Dear Clara,

A mirror-symmetric insulator with time reversal carries an integer, the mirror Chern number. The seven problems below build this integer from the band edges, find four surface cones for the SnTe class, and end with a model of Bi$_{1-x}$Sb$_x$ that has $n_M=-1$.

The conventions are these. The unit vector $e_1$ is normal to the mirror plane, and $e_1=e_2\times e_3$. The mirror operator $M$ is inversion $P$ times a spin-$\tfrac12$ rotation by $\pi$ about $e_1$, so $M^2=-1$ and its eigenvalues are $\pm i$. On the plane $k_1=0$ the occupied states split into two mirror sectors. Their Chern numbers are $C_{\pm i}=\frac{1}{2\pi}\int F\,dk_2dk_3$, with $F=\partial_2A_3-\partial_3A_2$ and $A_j=i\langle u|\partial_j u\rangle$, summed over occupied states. Velocities include $\hbar$ and are energies times lengths. The electrons are non-interacting, and time reversal $T$ and inversion $P$ are symmetries of the bulk.

\section*{Problem 1. The integer}

Define
\begin{equation}
n_M=\tfrac12\,(C_{+i}-C_{-i}).
\label{nm}
\end{equation}
Show that $n_M$ is an integer and does not depend on which of the two normals is called $e_1$.

\textbf{Solution.} $T$ commutes with $M$ and is antiunitary. If $M|u\rangle=i|u\rangle$, then $MT|u\rangle=T\,i|u\rangle=-iT|u\rangle$. So $T$ sends the $+i$ states at $k$ to the $-i$ states at $-k$, and it reverses the Berry curvature. Integration over the plane gives $C_{-i}=-C_{+i}$, hence $n_M=C_{+i}$, an integer.

Replacing $e_1$ by $-e_1$ inverts the rotation, so $M\to M^{-1}=-M$ and the two sector labels change places. It also reverses the orientation of the plane, which changes the sign of both Chern numbers. The two signs cancel in \eqref{nm}.

\section*{Problem 2. The band edge}

At a time-reversal-invariant momentum in the mirror plane, two Kramers pairs of opposite parity face each other across the gap. Find their Hamiltonian on the plane to first order in $k$, measured from that momentum.

\textbf{Solution.} Let $\sigma$ act on the two pairs and $s$ within a pair. A basis can be chosen with
\begin{equation}
P=\sigma_z,\qquad T=i s_2K,\qquad M=-i s_1 ,
\end{equation}
where $K$ is complex conjugation. On the plane every term commutes with $M$, so it contains $1$ or $s_1$.

A constant term is even under $P$ and $T$. This leaves $\sigma_z$ and the identity, and the identity is a common shift that I drop. A linear term has a matrix odd under both $P$ and $T$. Of $\sigma_x,\ \sigma_y,\ s_1\sigma_x,\ s_1\sigma_y$, the matrices $s_1\sigma_x$ and $\sigma_y$ qualify. With $s_1=\eta=\pm1$ and two real velocity vectors $a=(a_2,a_3)$, $b=(b_2,b_3)$,
\begin{equation}
h_\eta=m\sigma_z-\eta\,(a\cdot k)\,\sigma_x+(b\cdot k)\,\sigma_y .
\label{heta}
\end{equation}
The mirror eigenvalue is $-i\eta$, so the $+i$ sector is $\eta=-1$. The Hamiltonian of an L point with its threefold axis along $k_3$,
\begin{equation}
H_L=m\sigma_z+v(k_1s_2-k_2s_1)\sigma_x+v_3k_3\sigma_y ,
\end{equation}
satisfies $MH_L(k_1)M^{-1}=H_L(-k_1)$. At $k_1=0$ it is \eqref{heta} with $a=(v,0)$ and $b=(0,v_3)$.

\section*{Problem 3. The jump at one inversion}

Let $m>0$ in a reference phase and $m<0$ after the two pairs have exchanged order. Find the change of $n_M$, assuming $D=a_2b_3-a_3b_2\neq0$.

\textbf{Solution.} For a two-band Hamiltonian $d\cdot\sigma$ the lower state has the curvature
\begin{equation}
F=\frac{d\cdot(\partial_2d\times\partial_3d)}{2|d|^3}.
\end{equation}
Here $d=(-\eta\,a\cdot k,\;b\cdot k,\;m)$, and the triple product is $-\eta Dm$. Use $p=(a\cdot k,\,b\cdot k)$ as variables, for which $d^2p=|D|\,d^2k$. The flux through the disc $|p|<\Lambda$, divided by $2\pi$, is
\begin{equation}
c_\eta=-\frac{\eta}{2}\,\mathrm{sgn}(Dm)\left(1-\frac{|m|}{\sqrt{m^2+\Lambda^2}}\right).
\label{disc}
\end{equation}
Outside the disc the gap stays open, and the occupied states approach the same limit from both signs of $m$. The Chern number therefore jumps by the difference of \eqref{disc} at $-|m|$ and $+|m|$, taken for $|m|\to0$:
\begin{equation}
\Delta C_\eta=\eta\,\mathrm{sgn}D,\qquad
\Delta n_M=\tfrac12\left(\Delta C_{\eta=-1}-\Delta C_{\eta=+1}\right)=-\,\mathrm{sgn}D .
\label{jump}
\end{equation}
For $H_L$ this is $-\mathrm{sgn}(vv_3)$.

A lattice version confirms the sign. Take $d=(-\eta\sin k_2,\ \sin k_3,\ m+2-\cos k_2-\cos k_3)$, with momenta in units of the inverse lattice constant. At its four invariant momenta $d_3$ equals $m$, $m+2$, $m+2$ and $m+4$. For $m=-1$ one point is inverted, and it has $D=1$. Integrating $F$ over the whole zone for $\eta=-1$ gives $C_{+i}=-1.000$, in accord with \eqref{jump}. For $m=1$ the integral vanishes.

\section*{Problem 4. Bulk count for the SnTe class}

By the SnTe class I mean a symmorphic rocksalt crystal that is reached from a reference insulator with all indices zero by one inversion at each of the four L points, with all symmetries kept. Find $|n_M|$ for a $\{110\}$ mirror plane, and find the $\mathbb Z_2$ indices.

\textbf{Solution.} Let $b_1,b_2,b_3$ now denote the primitive reciprocal vectors,
\begin{equation}
b_1=\tfrac{2\pi}{a_c}(-1,1,1),\quad b_2=\tfrac{2\pi}{a_c}(1,-1,1),\quad b_3=\tfrac{2\pi}{a_c}(1,1,-1),
\end{equation}
with cubic lattice constant $a_c$. The L points are $b_1/2$, $b_2/2$, $b_3/2$ and $(b_1+b_2+b_3)/2$. The mirror $x\leftrightarrow y$ exchanges $b_1$ and $b_2$ and fixes $b_3$. Its plane thus contains two L points, $b_3/2$ and $(b_1+b_2+b_3)/2$, and the other two are exchanged.

The twofold rotation $R$ about $z$ maps the two L points in the plane onto each other, up to a reciprocal vector. Its axis lies in the plane, with two consequences. It reverses one in-plane coordinate, so it changes the sign of the curvature. It also reverses $e_1$, so $RMR^{-1}=-M$ and the sectors change places. The jump of $C_{+i}$ at one point is therefore minus the jump of $C_{-i}$ at the other. By time reversal this equals the jump of $C_{+i}$ at the other point. The two contributions have the same sign:
\begin{equation}
|n_M|=2 .
\end{equation}

The $\mathbb Z_2$ indices follow from the Fu--Kane parity criterion. Write an invariant momentum as $(n_1b_1+n_2b_2+n_3b_3)/2$ with $n_j=0,1$. The strong index $\nu_0$ is the parity of the number of inversions at all eight momenta, and $\nu_j$ is the parity of their number at $n_j=1$. There are four inversions in all and two at each $n_j=1$, so $(\nu_0;\nu_1\nu_2\nu_3)=(0;000)$. The mirror integer is nonzero where all $\mathbb Z_2$ indices vanish.

\section*{Problem 5. The surface mode of one inverted point}

Let the crystal fill $z<0$ with $m<0$, and let a medium with $m>0$ and the same velocities fill $z>0$. The outward normal is $e_3$, and $q$ is the momentum along $e_2$. Find the bound state of \eqref{heta}.

\textbf{Solution.} Put $k_3\to-i\partial_z$ and $W=\sqrt{a_3^2+b_3^2}$, and define
\begin{equation}
\sigma_\perp=\frac{b_3\sigma_x+\eta a_3\sigma_y}{W},\qquad
\sigma_\parallel=\frac{-\eta a_3\sigma_x+b_3\sigma_y}{W}.
\end{equation}
The triple $\sigma_\perp,\sigma_\parallel,\sigma_z$ obeys the Pauli algebra. A phase factor $e^{ip_0z}$ with $p_0=-q(a_2a_3+b_2b_3)/W^2$ removes the term in $q\,\sigma_\parallel$. What remains is
\begin{equation}
m(z)\sigma_z-iW\sigma_\parallel\partial_z-\frac{\eta D}{W}\,q\,\sigma_\perp .
\end{equation}
The first two terms annihilate $f(z)\chi$ if $Wf'\chi=mf\,\sigma_\perp\chi$. Decay on both sides requires $\sigma_\perp\chi=-\chi$ and $f'=-mf/W$. The last term then gives the energy
\begin{equation}
E_\eta=\frac{\eta D}{W}\,q,\qquad\text{or}\qquad E_{\pm i}=\pm\,n\,u\,q,\quad u=\frac{|D|}{W},\quad n=-\mathrm{sgn}D .
\label{edge}
\end{equation}
Here $n$ is the contribution of this point to $n_M$. The two modes cross at $q=0$, and a mirror-symmetric perturbation cannot mix them, because their mirror eigenvalues differ.

\section*{Problem 6. Four cones on (001)}

On the (001) surface of the SnTe class, the two L points of one mirror plane project onto the same momentum $\bar X$. Couple their surface modes and find the crossings at the middle of the gap.

\textbf{Solution.} Let $\tau$ act on the two L points. $T$ and $M$ map each L point to itself, and $R$ exchanges them:
\begin{equation}
T=is_2K,\qquad M=-is_1,\qquad R=-i\tau_xs_3 .
\end{equation}
Off the mirror line, symmetry permits a term in $k_1$ with a combination of $s_2$ and $s_3$, which a rotation about $s_1$ turns into $s_2$. Each point thus contributes $\alpha s_2+\beta s_1$, with $\alpha=u_1k_1$, $u_1\neq0$, and $\beta=\mathrm{sgn}(D)\,u\,k_2$. Constant terms that respect $T$, $M$ and $R$ are $\tau_x$, $\tau_ys_1$ and a common shift. Without the shift,
\begin{equation}
H_s=\alpha s_2+\beta s_1+\mu\tau_x+\delta\,\tau_ys_1 .
\end{equation}
Set $\Delta=\sqrt{\mu^2+\delta^2}$ and assume $\delta\neq0$. Squaring gives
\begin{equation}
H_s^2=\alpha^2+\beta^2+\Delta^2+2Q,\qquad Q=\mu\alpha\,s_2\tau_x+\mu\beta\,s_1\tau_x+\delta\beta\,\tau_y .
\end{equation}
The three matrices in $Q$ anticommute, so $Q^2=\mu^2\alpha^2+\Delta^2\beta^2$. The matrix $\tau_ys_3$ anticommutes with $H_s$, so the spectrum is symmetric about zero:
\begin{equation}
E^2=\alpha^2+\beta^2+\Delta^2\pm2\sqrt{\mu^2\alpha^2+\Delta^2\beta^2}.
\label{surf}
\end{equation}
The product of the four energies is
\begin{equation}
\det H_s=(\alpha^2+\beta^2-\Delta^2)^2+4\delta^2\alpha^2 .
\end{equation}
It vanishes if and only if $\alpha=0$ and $\beta=\pm\Delta$, that is, at two points on the mirror line, $k_2=\pm\Delta/u$. Near each of them the lower branch of \eqref{surf} is a cone,
\begin{equation}
E^2\simeq(|\beta|-\Delta)^2+\frac{\delta^2}{\Delta^2}\,\alpha^2 .
\end{equation}
At $\bar X$ itself the modes cross again, at $E=\pm\Delta$, as Kramers pairs. The midgap count is thus two crossings on this mirror line. The fourfold rotation supplies a second mirror line through the zone centre with its own $\bar X$, so the (001) surface has four midgap cones.

The scaled momentum $\beta/\Delta$ is varied along one mirror line in the plot of the four surface energies $E/\Delta$, with $\alpha=0$ held fixed. Branches of opposite mirror eigenvalue cross at midgap where $\beta=\pm\Delta$, and they cross again at $\bar X$, where $\beta=0$ and $E=\pm\Delta$.

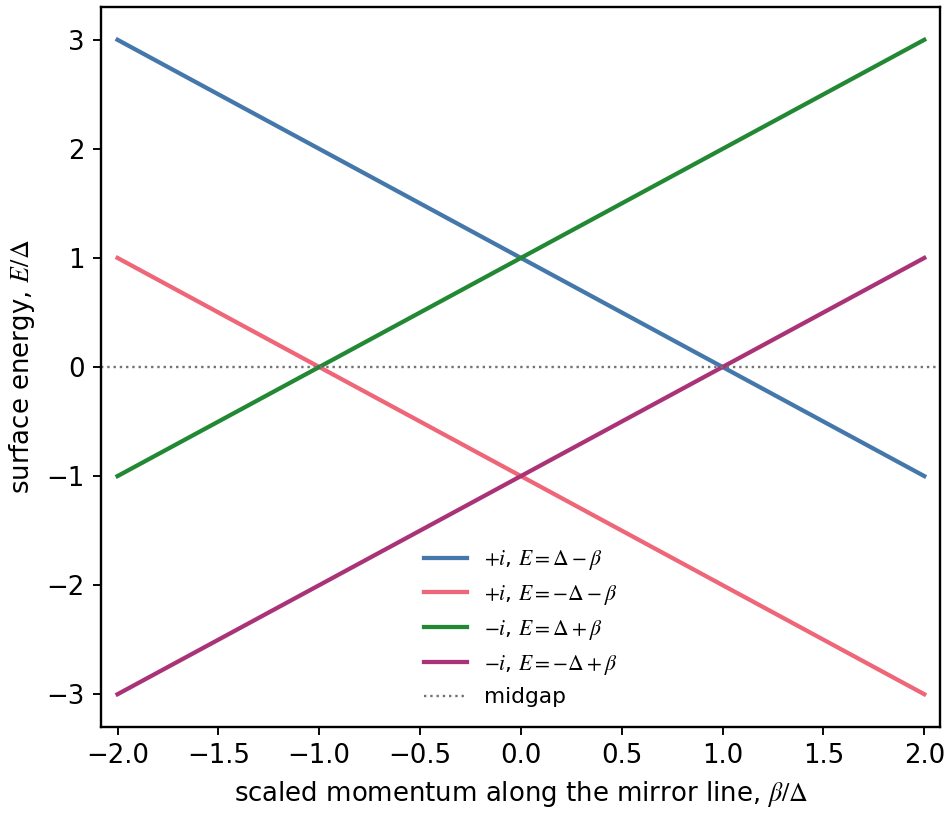

\section*{Problem 7. Bi$_{1-x}$Sb$_x$ with $n_M=-1$}

Model the alloy as a rhombohedral crystal with point group $D_{3d}$, its composition disorder replaced by an average crystal. It is reached from a reference insulator with all indices zero by one inversion at each of the three L points $b_j/2$, and none at $\mathrm T=(b_1+b_2+b_3)/2$. Given $n_M=-1$, find the sign of $D$, the $\mathbb Z_2$ indices and the modes on the surface normal to the threefold axis.

\textbf{Solution.} The mirror that exchanges $b_1$ and $b_2$ contains $b_3/2$ and T, as in Problem 4. T is not inverted now, so one L point remains and $n_M=-\mathrm{sgn}D$. The given value requires
\begin{equation}
D>0,\qquad C_{+i}=-1,\qquad C_{-i}=+1 .
\end{equation}
Three inversions in all, and one at each $n_j=1$, give $(\nu_0;\nu_1\nu_2\nu_3)=(1;111)$. This agrees with a parity rule for such inversions in this lattice. The invariant momenta outside the mirror plane are those with $n_1\neq n_2$, and the mirror exchanges them in pairs. Inversions there come in pairs, and each one inside the plane changes $n_M$ by $\pm1$, so $n_M$ and $\nu_0$ have the same parity.

On the surface, the three L points project onto three different momenta $\bar M$, one on each mirror line through the zone centre. With the same boundary as in Problem 5, each line carries one crossing, at $\bar M$, with
\begin{equation}
E_{+i}=-u\,q,\qquad E_{-i}=+u\,q ,
\end{equation}
where $q$ is measured from $\bar M$ along $e_2=e_3\times e_1$ and $e_3$ points outward. The surface has three cones. No second inverted point projects onto the same $\bar M$, so the splitting of Problem 6 does not arise, and Kramers degeneracy holds the crossing at $\bar M$.

For a numerical case I assume model velocities $a_2=4.0$, $a_3=1.0$, $b_2=0.5$ and $b_3=3.0$ eV\,\AA, and an assumed mass of magnitude $|m|=20$ meV in the crystal. They satisfy $D>0$, as $n_M=-1$ demands. The slope is $u=3.64$ eV\,\AA. At $q=0.05$ nm$^{-1}$ the $+i$ mode lies at −18.2 meV and the $-i$ mode at 18.2 meV from the crossing. The amplitude decays into the crystal over $W/|m|=15.8$ nm. These values belong to the model with its assumed parameters.

For your measurement this means the following. Reversing the sign of $n_M$ at fixed $u$ exchanges the labels $+i$ and $-i$ and leaves the two energies $\pm uq$ in place. The dispersion alone therefore cannot tell $n_M=-1$ from $n_M=+1$ in this model. The mirror eigenvalue of one branch fixes the sign: the branch that rises along $e_3\times e_1$ has eigenvalue $-i$ for $n_M=-1$ and $+i$ for $n_M=+1$.

Yours,

Henrik